Ghost interaction in the ensemble Hartree energy: two electrons in a harmonic trap

PROBLEM

Two electrons move along the x axis of a model semiconductor wire. Gates confine them in the harmonic potential v(x) = ½ m* ω² x², and they repel each other through the contact interaction u(x, x′) = g δ(x − x′) with g > 0. The following parameters of the model are assumed:

  effective mass       m* = 0.1 mₑ
  level spacing        ħω = 5 meV
  contact strength     g = 30 meV nm

With the oscillator length ℓ = √(ħ/(m*ω)), the two lowest orbitals of the trap are

  φ₀(x) = (πℓ²)^(−1/4) exp(−x²/(2ℓ²)),    φ₁(x) = √2 (x/ℓ) φ₀(x).

From them two spin-singlet states are built, with the spatial parts

  Ψ₀(x, x′) = φ₀(x) φ₀(x′),
  Ψ₁(x, x′) = [φ₀(x) φ₁(x′) + φ₁(x) φ₀(x′)]/√2.

These are the two lowest singlet states of the trap without interaction. They are kept fixed throughout, so neither the weight nor the interaction changes the orbitals. The ensemble contains Ψ₀ with weight 1 − w and Ψ₁ with weight w, where 0 ≤ w ≤ 1/2. Its density is

  n^w(x) = (1 − w) n₀(x) + w n₁(x),

and each density integrates to 2. The Hartree energy of a density n is

  J[n] = ½ ∫∫ n(x) u(x, x′) n(x′) dx dx′.

(a) Write J[n^w] first as a sum of squares and a cross term, then as a straight line in w plus a deviation.
(b) Find n₀, n₁ and all the integrals needed, in units of A = g/(√(2π) ℓ).
(c) Evaluate J[n^w], the cross term and the deviation in meV for w = 0.25.
(d) Compare J[n^w] with the expectation value of the interaction in the ensemble. Separate the error that arises within each state from the error caused by mixing the densities.
(e) Find the slope and the curvature of J[n^w] in w, and the excitation energy that the slope implies at w = 0, w = 0.25 and w = 1/2.
(f) Does deleting the cross term make the Hartree energy linear in w? If not, give the term that does.

SOLUTION

(a) Two forms of the ensemble Hartree energy

Define the mutual energy of the two densities,

  K = ∫∫ n₀(x) u(x, x′) n₁(x′) dx dx′.

The factor ½ of J is absent here. Inserting n^w into J gives two square terms and two mixed terms. The mixed terms are equal because u(x, x′) = u(x′, x), and their sum cancels the factor ½:

  J[n^w] = (1 − w)² J[n₀] + w² J[n₁] + w(1 − w) K.    (1)

The last term is the ghost interaction. It describes a repulsion between the density of Ψ₀ and the density of Ψ₁, although these belong to different members of the ensemble. An ensemble average is a weighted sum of expectation values, one for each member, and contains no energy between members.

For the second form, rewrite the squared weights:

  (1 − w)² = (1 − w) − w(1 − w),
  w² = w − w(1 − w).

Equation (1) becomes

  J[n^w] = (1 − w) J[n₀] + w J[n₁] − w(1 − w) {J[n₀] + J[n₁] − K}.

The bracket is itself a Hartree energy. Expanding J for the difference density n₁ − n₀ gives the two squares with a plus sign and the mixed terms with a minus sign:

  D ≡ J[n₁ − n₀] = J[n₀] + J[n₁] − K.    (2)

Hence

  J[n^w] = (1 − w) J[n₀] + w J[n₁] − w(1 − w) D.    (3)

The derivation used the symmetry of u and the existence of the integrals. It therefore also holds in three dimensions with the Coulomb kernel 1/r₁₂ in atomic units, once the integrals run over three-dimensional positions.

(b) Densities and integrals

The density of a two-electron state is n(x) = 2 ∫ |Ψ(x, x′)|² dx′. For Ψ₀ this gives

  n₀ = 2φ₀².

For Ψ₁ the mixed product contains ∫ φ₀(x′) φ₁(x′) dx′, which vanishes by orthogonality. The two remaining terms give

  n₁ = φ₀² + φ₁².

The difference density is n₁ − n₀ = φ₁² − φ₀². It integrates to zero, since one electron has moved from φ₀ to φ₁.

For the contact interaction the delta function removes one integration:

  J[n] = (g/2) ∫ n² dx,    K = g ∫ n₀ n₁ dx.

Three integrals over orbitals are needed. The first is Gaussian:

  ∫ φ₀⁴ dx = (1/(πℓ²)) ∫ exp(−2x²/ℓ²) dx = (1/(πℓ²)) ℓ √(π/2) = 1/(√(2π) ℓ).

With the normalised weight proportional to exp(−2x²/ℓ²), the mean of x² is ℓ²/4 and the mean of x⁴ is 3(ℓ²/4)² = 3ℓ⁴/16. Since φ₁² = (2x²/ℓ²) φ₀², the other two integrals are

  ∫ φ₀² φ₁² dx = (2/ℓ²)(ℓ²/4) ∫ φ₀⁴ dx = ½ ∫ φ₀⁴ dx,
  ∫ φ₁⁴ dx = (4/ℓ⁴)(3ℓ⁴/16) ∫ φ₀⁴ dx = ¾ ∫ φ₀⁴ dx.

Multiplied by g, they equal A, A/2 and 3 · A/4, with A = g/(√(2π) ℓ). The unit of A is meV nm/nm = meV. The four energies follow:

  J[n₀] = ½ · 4 · A = 2 · A,
  J[n₁] = ½ (A + 2 · A/2 + 3 · A/4) = 11 · A/8,
  K = 2 (A + A/2) = 3 · A,
  D = ½ (3 · A/4 − 2 · A/2 + A) = 3 · A/8.

The last line was obtained directly from the difference density. Equation (2) gives the same value: 2 · A + 11 · A/8 − 3 · A = 3 · A/8.

Inserted in equation (1), the energies give the Hartree energy of this ensemble:

  J[n^w] = A (2 − w + 3w²/8).    (4)

(c) Numerical values

The oscillator length follows from the effective mass and the level spacing:

  ℓ = √(ħ²/(m* ħω)) = 12.3 nm.

The energy unit is

  A = g/(√(2π) ℓ) = 30 meV nm/(√(2π) × 12.3 nm) = 0.9695 meV.

The state energies and the two mutual quantities are

  J[n₀] = 2 · A = 1.9390 meV,
  J[n₁] = 11 · A/8 = 1.3330 meV,
  K = 3 · A = 2.9084 meV,
  D = 3 · A/8 = 0.3636 meV.

For w = 0.25 the three terms of equation (1) are

  (1 − w)² J[n₀] = 1.0907 meV,
  w² J[n₁] = 0.0833 meV,
  w(1 − w) K = 0.5453 meV,

and their sum is J[n^w] = 1.7193 meV.

Equation (3) splits the same energy differently. The straight line between the two states has the value

  (1 − w) J[n₀] + w J[n₁] = 1.7875 meV,

and the deviation from it is

  −w(1 − w) D = -0.0682 meV.

The following table collects the results in meV. Its entries are rounded separately.

  w | J[n^w] | straight line | deviation | cross term
  0 | 1.9390 | 1.9390 | 0 | 0
  0.25 | 1.7193 | 1.7875 | -0.0682 | 0.5453
  1/2 | 1.5451 | 1.6360 | -0.0909 | 0.7271

The cross term is positive, yet the deviation is negative. The squared weights lower the energy by w(1 − w)(J[n₀] + J[n₁]) relative to the straight line. The cross term returns w(1 − w) K, which is less, because D > 0. For the contact interaction the sign of D follows from

  D = (g/2) ∫ (n₁ − n₀)² dx,

which is positive for g > 0 and different densities.

(d) Comparison with the interaction energy of the ensemble

There is one pair of electrons, so the expectation value of the interaction in a state is

  W = g ∫ |Ψ(x, x)|² dx.

At coincidence the two spatial parts become Ψ₀(x, x) = φ₀² and Ψ₁(x, x) = √2 φ₀ φ₁. With the integrals from part (b),

  W₀ = g ∫ φ₀⁴ dx = A,
  W₁ = 2g ∫ φ₀² φ₁² dx = A.

The ensemble average is therefore independent of the weight:

  W^w = (1 − w) W₀ + w W₁ = A = 0.9695 meV.

Subtract it from equation (3):

  J[n^w] − W^w = (1 − w)(J[n₀] − W₀) + w (J[n₁] − W₁) − w(1 − w) D.    (5)

The first two terms are errors within the separate states. They are

  J[n₀] − W₀ = A,    J[n₁] − W₁ = 3 · A/8,

and their weighted sum, A(1 − 5w/8), is linear in w. The last term of equation (5) vanishes at w = 0 and w = 1, where one state has the whole weight. It arises from inserting the mixed density into a quadratic functional.

For w = 0.25 the balance is

  errors within the states:  0.8180 meV
  error from mixing:  -0.0682 meV
  total J[n^w] − W^w:  0.7498 meV

If the interaction energy is written as J[n^w] plus a remainder, the remainder must contain +w(1 − w) D in addition to the corrections for the separate states. A remainder that is linear in w cannot cancel the ghost contribution for all weights, because w(1 − w) D is quadratic in w and D differs from zero.

(e) Slope, curvature and excitation energy

Differentiate equation (3) at fixed n₀ and n₁:

  dJ[n^w]/dw = J[n₁] − J[n₀] − (1 − 2w) D,    (6)
  d²J[n^w]/dw² = 2 · D.    (7)

The curvature is positive:

  2 · D = 3 · A/4 = 0.7271 meV.

It is spurious because the average of fixed expectation values is linear in w. The table provides a check. For a quadratic function, the second difference with step 1/4 equals 2 · D/16 = D/8. Equation (4) gives

  J(0) − 2J(1/4) + J(1/2) = 3 · A/64 = D/8.

Now consider the total energy. The orbital energies are ħω/2 and 3ħω/2, so the one-electron parts of the two states are ħω and 2ħω. With the interaction expectation values of part (d), the ensemble energy is

  E^w = (1 − w)(ħω + A) + w(2ħω + A) = ħω + A + w ħω.

Its slope is the difference of the two energies, here ħω = 5 meV for every w. If J[n^w] replaces the interaction energy, the slope becomes

  Δ(w) = ħω + dJ[n^w]/dw = ħω − A + 3wA/4.    (8)

The values in meV are

  w | dJ[n^w]/dw | ghost part −(1 − 2w)D | Δ(w)
  0 | -0.9695 | -0.3636 | 4.0305
  0.25 | -0.7877 | -0.1818 | 4.2123
  1/2 | -0.6059 | 0 | 4.3941

The apparent excitation energy depends on the weight, although the two states do not. At w = 1/2 the ghost part of the slope vanishes, while the deviation of the energy itself reaches its largest magnitude, D/4. The difference that remains there,

  J[n₁] − J[n₀] = −5 · A/8 = -0.6059 meV,

comes from the errors within the separate states. Equal weights thus remove the ghost error from the slope, but leave it in the energy.

(f) The term that restores linearity

Deleting the cross term from equation (1) leaves

  (1 − w)² J[n₀] + w² J[n₁] = (1 − w) J[n₀] + w J[n₁] − w(1 − w)(J[n₀] + J[n₁]).

This is still quadratic in w. Its deviation from the straight line is larger in magnitude than that of J[n^w] by the factor

  (J[n₀] + J[n₁])/D = (27 · A/8)/(3 · A/8) = 9.

For w = 0.25 the deviation would grow from -0.0682 meV to -0.6135 meV. The squared weights of the state energies must be corrected together with the cross term. The required addition is

  +w(1 − w) J[n₁ − n₀],

which by equation (3) gives

  J[n^w] + w(1 − w) J[n₁ − n₀] = (1 − w) J[n₀] + w J[n₁].    (9)

For w = 0.25 the addition is 0.0682 meV and the corrected Hartree energy is 1.7875 meV. The corrected energy contains no repulsion between different members of the ensemble. The errors within each state, A for Ψ₀ and 3 · A/8 for Ψ₁, remain and require the separate corrections W₀ − J[n₀] and W₁ − J[n₁].

Does deleting the cross term bring the Hartree energy closer to the straight line? The figure shows J[n^w], the energy without its cross term and the corrected energy of equation (9) against w, for m* = 0.1 mₑ, ħω = 5 meV and g = 30 meV nm. J[n^w] sags slightly below the straight line, whereas the curve without the cross term falls far below it.

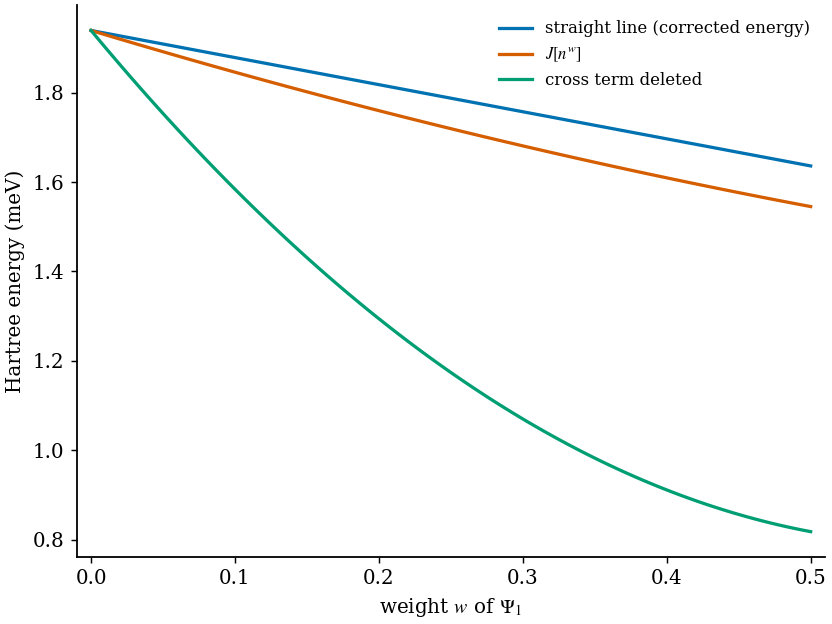

RESULT

  J[n^w] = (1 − w)² J[n₀] + w² J[n₁] + w(1 − w) K
         = (1 − w) J[n₀] + w J[n₁] − w(1 − w) J[n₁ − n₀].

For the model trap at w = 0.25, J[n^w] = 1.7193 meV. The cross term contributes 0.5453 meV, the deviation from the straight line is -0.0682 meV, and the spurious curvature is 0.7271 meV.